# What a dropped coupling costs

Vanadium in its excited 3d⁵ ⁶S term, after Kβ emission has left a 3p hole. The three ⁵P energies come from a one-configuration calculation without spin–orbit coupling. The horizontal axis is a dial $x$: it scales the 3p–3d exchange integrals $G^1$ and $G^3$ and leaves the other integrals fixed. Only $x=1$ uses the computed set. I want to know when two levels can replace three.

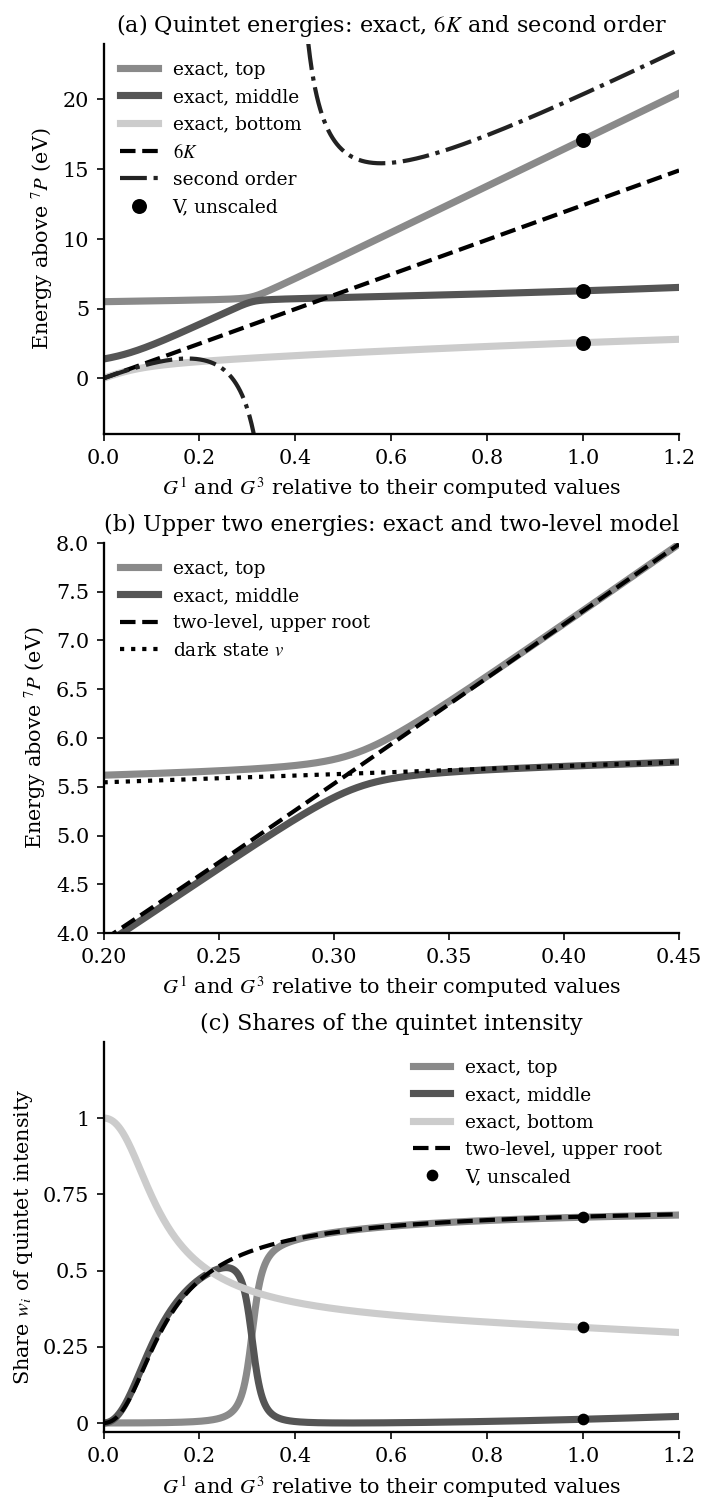

In (b), the dashed line changes partner: it arrives along one exact curve and leaves along the other. The exact curves never meet.

The recipe behind the dashed line: only one basis state, $^5P_0$, carries intensity. Rotate the other two so that one, $u$, takes all the coupling to $^5P_0$, and the other, $v$, takes none. Then delete what remains between $u$ and $v$,

$$h(x) = 0.68 - 1.33\,x \ \text{eV}.$$

Is this deletion what closes the gap?

**Test at the crossing.** I read $x$ where dashed meets dotted in (b) and put it into $h$: 0.27 eV. But $v$ feels the upper two-level root only through that root's $u$ part. The dashed curve in (c), at the same $x$, gives the $^5P_0$ share $w$, so the $u$ amplitude is $\sqrt{1-w} \approx 0.66$. Two levels that coincide are pushed apart by twice their coupling:

$$2 \times 0.27 \times 0.66 \approx 0.36\ \text{eV}.$$

A ruler held upright at the crossing in (b), from one solid curve to the other, confirms it within reading error.

There is a second check in (c). Levels that coincide should mix half and half, so each should carry half of the dashed share. The rising and falling solid curves do cross at about half the dashed height.

**Now turn the dial to 1.** Here $h = -0.65$ eV, more than twice as large in size. With $w \approx 0.68$ the upper root's $u$ amplitude is 0.57. The upper two dots in (a) are about 10.8 eV apart, so the neglected push on the top level is roughly

$$\frac{(0.65 \times 0.57)^2}{10.8} \approx 0.01\ \text{eV}.$$

The lower root has more $u$, amplitude $\sqrt{w} \approx 0.82$, and sits only 3.7 eV from the middle dot:

$$\frac{(0.65 \times 0.82)^2}{3.7} \approx 0.08\ \text{eV}.$$

So the deleted term has more than doubled, yet the model's largest energy error has fallen from 0.18 eV, half the gap at the crossing, to 0.08 eV, now at the bottom level. What counts is the effective coupling divided by the distance between the levels it joins.

**One more prediction.** $h$ passes through zero at $x = 0.68/1.33 \approx 0.51$. There $v$ is an exact eigenstate and the middle line should go completely dark, then regain a little intensity as $x$ grows further. In (c) the middle curve lies on the floor around that point and has just begun to lift by the right-hand edge.

Rule for my own code: before deleting a matrix element, scan the dial for level crossings. Near one, keep all three states.